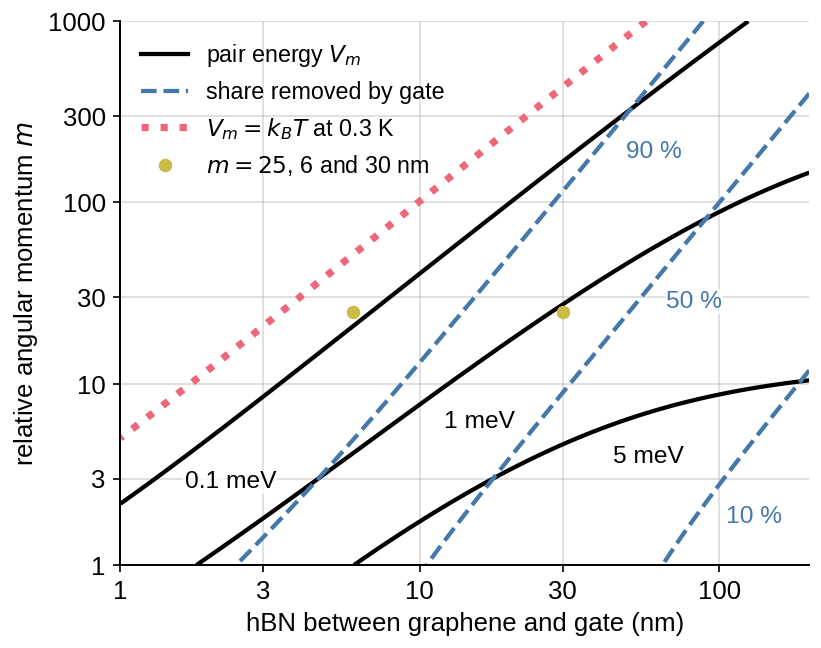

The authors conclude that in their device with 6 nm of hBN, the repulsion $V_m$ of an electron pair at relative angular momentum $m=25$ exceeds the thermal energy at 0.3 K. The figure supports this for the system it models: graphene's $n=0$ Landau level at 10 T, one ideal metal gate below, and hBN filling the half-space above. It does not support it for a device whose top side is unspecified.

The margin can be read from the map. From the left yellow point, go horizontally to the dotted line, which is reached near 3.5 nm. In this corner the pair is much wider than the gate distance, and each electron with its image acts as a dipole. The energy then scales as $g^2/m^{3/2}$, with $g$ the hBN thickness. The contours confirm this: at constant energy $m\propto g^{4/3}$, and the dotted line climbs by a factor of about 20 over the first decade in $g$. Hence

$$\frac{V_{25}}{k_BT}\approx\left(\frac{6}{3.5}\right)^2\approx 2.9 .$$

Any omitted effect must therefore be judged against a factor of three.

**A second gate can exceed that margin.** Metal on both sides replaces the power-law tail by an exponential one. With 30 nm of hBN on top, the decay length is about 16 nm, while the two electrons at $m=25$ are about 83 nm apart. Applying the calculated reductions to the ratio above gives:

| hBN between graphene and top gate | change of $V_{25}$ | $V_{25}/k_BT$ at 0.3 K |
|---:|---:|---:|
| 60 nm | −26 % | 2.1 |
| 30 nm | −71 % | 0.8 |
| 20 nm | −91 % | 0.3 |

The conclusion survives the first case and fails in the last. The middle case is too close to call, because the corrections below are as large as its distance from unity.

**Two other corrections are moderate and favour the authors.** With the single gate, polarization of graphene's filled levels raises $V_{25}$ by about 32 % in a static random-phase estimate. Penetration of the field into a graphite gate adds roughly 10 to 27 %. Both matter if a value of $V_{25}$ is quoted, but neither threatens the inequality. The remaining Landau-level mixing has not been estimated; with a Coulomb energy about 0.3 of the first Landau gap, it cannot be dismissed as small.

**Vacuum above the hBN matters only if the top layer is thin.** The change is +12 % for a 60 nm layer and −10 % for 15 nm, both harmless here. For nearly bare graphene, however, the far tail drops to about one fifth of its value under thick hBN. Whether $m=25$ is already far enough out for that reduction needs a calculation.

The range in $m$ should also be stated. The vertical line through 6 nm meets the dotted line at a definite $m$, and above it the claim fails even with a single gate. A second gate lowers this ceiling, since its effect grows with pair size: with 60 nm on top, the loss is 15 % at $m=15$ but 46 % at $m=45$.

The right yellow point is a different case. Its position relative to the 1 meV contour makes 0.3 K negligible within the single-gate model, by a factor of about 40. The percentages given here were calculated for the 6 nm spacer and should not be carried over to it.

I ask the authors to

1. state the thickness of the hBN above the graphene and what lies on top of it;
2. recalculate the dotted line for that geometry, at least between $m=15$ and $m=45$;
3. include the polarization of the filled levels in the same calculation if the top gate is near 30 nm, rather than multiplying separate corrections.

If there is no top gate and the upper hBN is tens of nanometres thick, a sentence saying so, with an estimate of the remaining Landau-level mixing, would meet my objection at $m=25$.